\section*{Eikonal post-collision interaction: the Cl 2p photoline of HCl}

\subsection*{Setting and conventions}

Monochromatic light ionises Cl 2p in HCl. The core hole decays by Auger emission to one sharp state of HCl$^{2+}$. Atomic units are used, except where eV or meV is written.

\begin{itemize}
\item $\Gamma$: full width of the core-hole level. The hole survives a time $t$ with probability $e^{-\Gamma t}$.
\item $E_0$: photon energy minus ionisation energy of the level. $E$: final photoelectron energy. $\varepsilon=E-E_0$.
\item $\mathbf v$, $\mathbf w$: velocities of photoelectron and Auger electron, taken as constant; $\mathbf u=\mathbf v-\mathbf w$. Plain $v,w,u$ are their magnitudes.
\item The ion is a point charge at the Cl site, $+1$ before the decay and $+2$ after it. The nuclei are fixed.
\end{itemize}

Ionisation is at time $0$, decay at $t$. At $t'>t$ the electrons are at $\mathbf r_1=\mathbf v t'$ and $\mathbf r_2=\mathbf w(t'-t)$. The decay changes the potential energy of the photoelectron by
\begin{equation}
\Delta V=-\frac{1}{r_1}+\frac{1}{|\mathbf r_1-\mathbf r_2|}.
\label{eq:dv}
\end{equation}
The attraction between Auger electron and ion belongs to the undisturbed Auger decay and is not part of $\Delta V$. With $s=t'/t-1$ and $b=\mathbf v\cdot\mathbf u$,
\begin{equation}
\mathbf r_1-\mathbf r_2=t(\mathbf v+s\mathbf u),\qquad
D(s)=|\mathbf v+s\mathbf u|=\sqrt{v^2+2bs+u^2s^2}.
\label{eq:d}
\end{equation}
Excluded are $\mathbf u=0$ and the direction $\mathbf w\parallel\mathbf v$ with $w>v$, in which $D$ has a zero at some $s>0$.

\textbf{Result.} For given directions the normalised photoline is
\begin{equation}
P(\varepsilon)=\frac{\Gamma/2\pi}{\varepsilon^2+\Gamma^2/4}\;
\frac{\pi\xi}{\sinh\pi\xi}\;
\exp\!\left[2\xi\arctan\frac{2\varepsilon}{\Gamma}\right],
\qquad
\xi=-\frac1v+\frac1{|\mathbf v-\mathbf w|}.
\label{eq:line}
\end{equation}
At $\xi=0$ the middle factor is its limit, 1.

\subsection*{Route 1: sum over decay times}

\textbf{Phase without $\Delta V$.} Let $E_c$ be the energy of the core-hole ion and $\mathcal E=E_c+E_0$ the total energy. Ionisation at $t_0$ and decay at $t_0+t$ give, up to a common factor,
\begin{equation}
e^{-i\mathcal E t_0}\,e^{-i(E_c+E-i\Gamma/2)t}\,e^{i\mathcal E(t_0+t)}
=e^{-i\varepsilon t-\Gamma t/2}.
\end{equation}

\textbf{Phase from $\Delta V$.} The eikonal factor is $e^{-i\Phi}$ with $\Phi=\int_t^T\Delta V\,dt'$ and a late time $T$ common to all $t$. Put $S=T/t-1$:
\begin{equation}
\Phi=-\frac1v\ln\frac Tt+\frac1u
\ln\frac{u D(S)+u^2S+b}{uv+b}.
\end{equation}
For $T\to\infty$ the numerator tends to $2u^2T/t$ in ratio, so
\begin{equation}
\Phi=\xi\ln\frac Tt+C,\qquad C=\frac1u\ln\frac{2u^2}{uv+b}.
\label{eq:phi}
\end{equation}
$C$ and $T$ enter through a phase common to all $t$. What remains is $e^{-i\Phi}\propto t^{\,i\xi}$.

\textbf{Integral.} Take the ionisation and decay matrix elements as constant over the line. With Euler's function $\mathcal G(z)=\int_0^\infty x^{z-1}e^{-x}dx$,
\begin{equation}
A(\varepsilon)=\sqrt{\frac{\Gamma}{2\pi}}\int_0^\infty t^{\,i\xi}
e^{-(\Gamma/2+i\varepsilon)t}\,dt
=\sqrt{\frac{\Gamma}{2\pi}}\;
\frac{\mathcal G(1+i\xi)}{(\Gamma/2+i\varepsilon)^{1+i\xi}}.
\label{eq:amp}
\end{equation}
The prefactor makes $\int|A|^2d\varepsilon=1$ at $\xi=0$.

\textbf{Modulus.} Write $\Gamma/2+i\varepsilon=\rho e^{i\theta}$ with $\theta=\arctan(2\varepsilon/\Gamma)$. Then
\begin{equation}
\left|(\rho e^{i\theta})^{-1-i\xi}\right|^2=\rho^{-2}e^{2\xi\theta}.
\end{equation}
The reflection formula gives
\begin{equation}
|\mathcal G(1+i\xi)|^2=i\xi\,\mathcal G(i\xi)\,\mathcal G(1-i\xi)
=\frac{i\pi\xi}{\sin(i\pi\xi)}=\frac{\pi\xi}{\sinh\pi\xi}.
\end{equation}
The product is Eq.~(\ref{eq:line}).

\subsection*{Route 2: work and an equation in energy}

\textbf{Equations of motion.} Count the momenta $\mathbf p_1,\mathbf p_2$ from their undisturbed values and linearise the kinetic energies:
\begin{equation}
H=\mathbf v\cdot\mathbf p_1+\mathbf w\cdot\mathbf p_2+\Delta V(\mathbf r_1,\mathbf r_2).
\end{equation}
In the Heisenberg picture $\dot{\mathbf r}_1=\mathbf v$, $\dot{\mathbf r}_2=\mathbf w$ and $\dot{\mathbf p}_1=-\nabla_1\Delta V$. The positions move uniformly, with or without $\Delta V$. The photoelectron energy $\mathbf v\cdot\mathbf p_1$ changes by the work of the forces.

\textbf{Work.} The added ionic charge contributes $-\int_t^\infty dt'/(vt'^2)=-1/(vt)$. The repulsion contributes
\begin{equation}
\frac1t\int_0^\infty\frac{v^2+bs}{D^3}\,ds
=\frac1t\left[\frac sD\right]_0^\infty=\frac1{ut}.
\end{equation}
The photoelectron therefore gains
\begin{equation}
W(t)=\frac{\xi}{t}.
\label{eq:work}
\end{equation}

\textbf{Delay as a coordinate.} Along the two paths the delay is $t=r_1/v-r_2/w$. Without $\Delta V$ and at sharp total energy, the energy offsets are $\varepsilon$ and $-\varepsilon$ and the momentum offsets $\varepsilon/v$ and $-\varepsilon/w$. The pair wave is then $e^{i\varepsilon t}$, so the photoelectron offset acts as $-i\,d/dt$. Exponential decay gives the state
\begin{equation}
\chi(t)=\sqrt\Gamma\,e^{-\Gamma t/2}\ \ (t>0),\qquad \chi(t)=0\ \ (t<0).
\end{equation}
Adding the work gives the operator of the final offset,
\begin{equation}
K=-i\frac{d}{dt}+\frac{\xi}{t}
=|t|^{-i\xi}\left(-i\frac{d}{dt}\right)|t|^{i\xi},\qquad [t,K]=i.
\end{equation}
$K$ is unitarily equivalent to $-i\,d/dt$. Its spectrum is the whole real axis, without degeneracy.

\textbf{Equation for the amplitude.} Acting on $\chi$ and multiplying by $t$,
\begin{equation}
t\left(K-\frac{i\Gamma}{2}\right)\chi=\xi\chi .
\end{equation}
The step of $\chi$ at $t=0$ gives a term with $\delta(t)$, which the factor $t$ removes. In the representation where $K$ is the number $\varepsilon$, the commutator is met by $t=i\,d/d\varepsilon$. The amplitude $B(\varepsilon)$ obeys
\begin{equation}
i\frac{d}{d\varepsilon}\left[\left(\varepsilon-\frac{i\Gamma}2\right)B\right]=\xi B
\quad\Rightarrow\quad
\frac{B'}{B}=-\frac{1+i\xi}{\varepsilon-i\Gamma/2}.
\end{equation}
Twice the real part is
\begin{equation}
\frac{d}{d\varepsilon}\ln|B|^2=-\frac{2(\varepsilon-\xi\Gamma/2)}{\varepsilon^2+\Gamma^2/4}.
\label{eq:log}
\end{equation}

\textbf{Integration.} Hence $|B|^2=N e^{2\xi\theta}/(\varepsilon^2+\Gamma^2/4)$, again with $\theta=\arctan(2\varepsilon/\Gamma)$. Total probability 1 fixes $N$:
\begin{equation}
1=\frac{2N}{\Gamma}\int_{-\pi/2}^{\pi/2}e^{2\xi\theta}d\theta
=\frac{2N}{\Gamma}\,\frac{\sinh\pi\xi}{\xi}
\quad\Rightarrow\quad
N=\frac{\Gamma}{2\pi}\,\frac{\pi\xi}{\sinh\pi\xi}.
\end{equation}
This is Eq.~(\ref{eq:line}) again.

\subsection*{Consequences}

\textbf{Maximum.} Equation~(\ref{eq:log}) has its single zero at
\begin{equation}
\varepsilon_{\max}=\frac{\xi\Gamma}{2}.
\end{equation}

\textbf{Asymmetry.} At $\varepsilon=\pm\Gamma/2$ the Lorentzian factors are equal, so $P(\Gamma/2)/P(-\Gamma/2)=e^{\pi\xi}$.

\textbf{Auger line.} Energy conservation fixes the sum of the two electron energies. The Auger offset is $-\varepsilon$, its line is $P$ mirrored, and its maximum lies at $-\xi\Gamma/2$ from the undisturbed Auger energy.

\textbf{Mean over directions.} Let the angle between $\mathbf v$ and $\mathbf w$ be distributed isotropically, with cosine $q$:
\begin{equation}
\frac12\int_{-1}^{1}\frac{dq}{\sqrt{v^2+w^2-2vwq}}
=\frac{v+w-|v-w|}{2vw}=\frac1{\max(v,w)}.
\end{equation}
Therefore
\begin{equation}
\langle\xi\rangle=-\left(\frac1v-\frac1w\right)\ \ (v<w),\qquad
\langle\xi\rangle=0\ \ (v\ge w).
\end{equation}
$\langle\xi\rangle\Gamma/2$ is the mean of the peak positions. $P$ is not linear in $\xi$, so the averaged line is a separate integral over $P$.

\textbf{Numbers for a model.} Assumed are $\Gamma=$ 0.1 eV, an Auger energy of 180 eV, and photoelectron energies of 20 eV (slow, $v<w$) and 300 eV (fast, $v>w$). Peak shifts are in meV.

\begin{center}
\begin{tabular}{llrrr}
Photoelectron & Directions & $\xi$ & Photoline & Auger line\\
\hline
slow & perpendicular & −0.564 & −28.2 & 28.2\\
slow & mean & −0.550 & −27.5 & 27.5\\
fast & perpendicular & −0.0446 & −2.23 & 2.23\\
fast & parallel & 0.732 & 36.6 & −36.6\\
fast & mean & 0 & 0 & 0
\end{tabular}
\end{center}

In the first row the asymmetry ratio $e^{\pi\xi}$ is 0.170. For the fast photoelectron the mean vanishes while the shifts in the two listed directions do not.

The normalised photoline $P(\varepsilon)$ is plotted for the slow photoelectron (20 eV) with perpendicular directions, for the fast one (300 eV) with parallel directions, and for $\xi=0$, all with $\Gamma=$ 0.1 eV and, in the first two cases, an Auger energy of 180 eV. Negative $\xi$ moves the maximum to lower energy and strengthens the low-energy wing, and positive $\xi$ does the reverse. Both shifted maxima are lower than that of the Lorentzian.

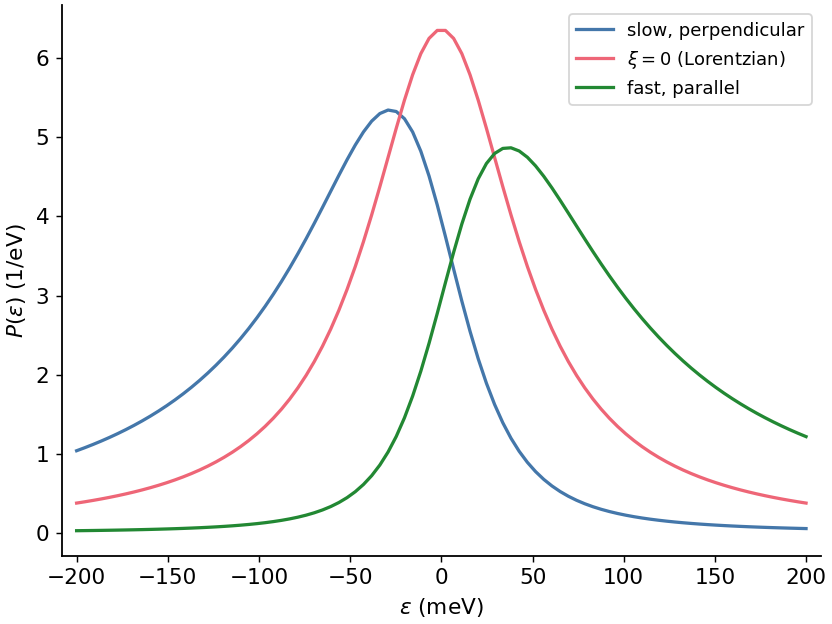

\subsection*{What each route assumes}

\textbf{Both:} the premises of the first section, namely constant velocities, point charges, exponential decay of a single level, monochromatic light and a sharp final state.

\textbf{Route 1:}
\begin{itemize}
\item Decays at different times add coherently, with constant matrix elements.
\item $\Delta V$ acts through its phase integral along the straight paths, taken to $T\to\infty$.
\item The normalisation follows from $|\mathcal G(1+i\xi)|^2$.
\end{itemize}

\textbf{Route 2:}
\begin{itemize}
\item Kinetic energies are linear in the momentum offsets, so the delay is unaffected by $\Delta V$.
\item $\Delta V$ acts through the work of its forces, evaluated on the straight paths.
\item The delay amplitude is $\chi(t)$, which contains the constancy of the matrix elements.
\item The normalisation is imposed as total probability 1.
\end{itemize}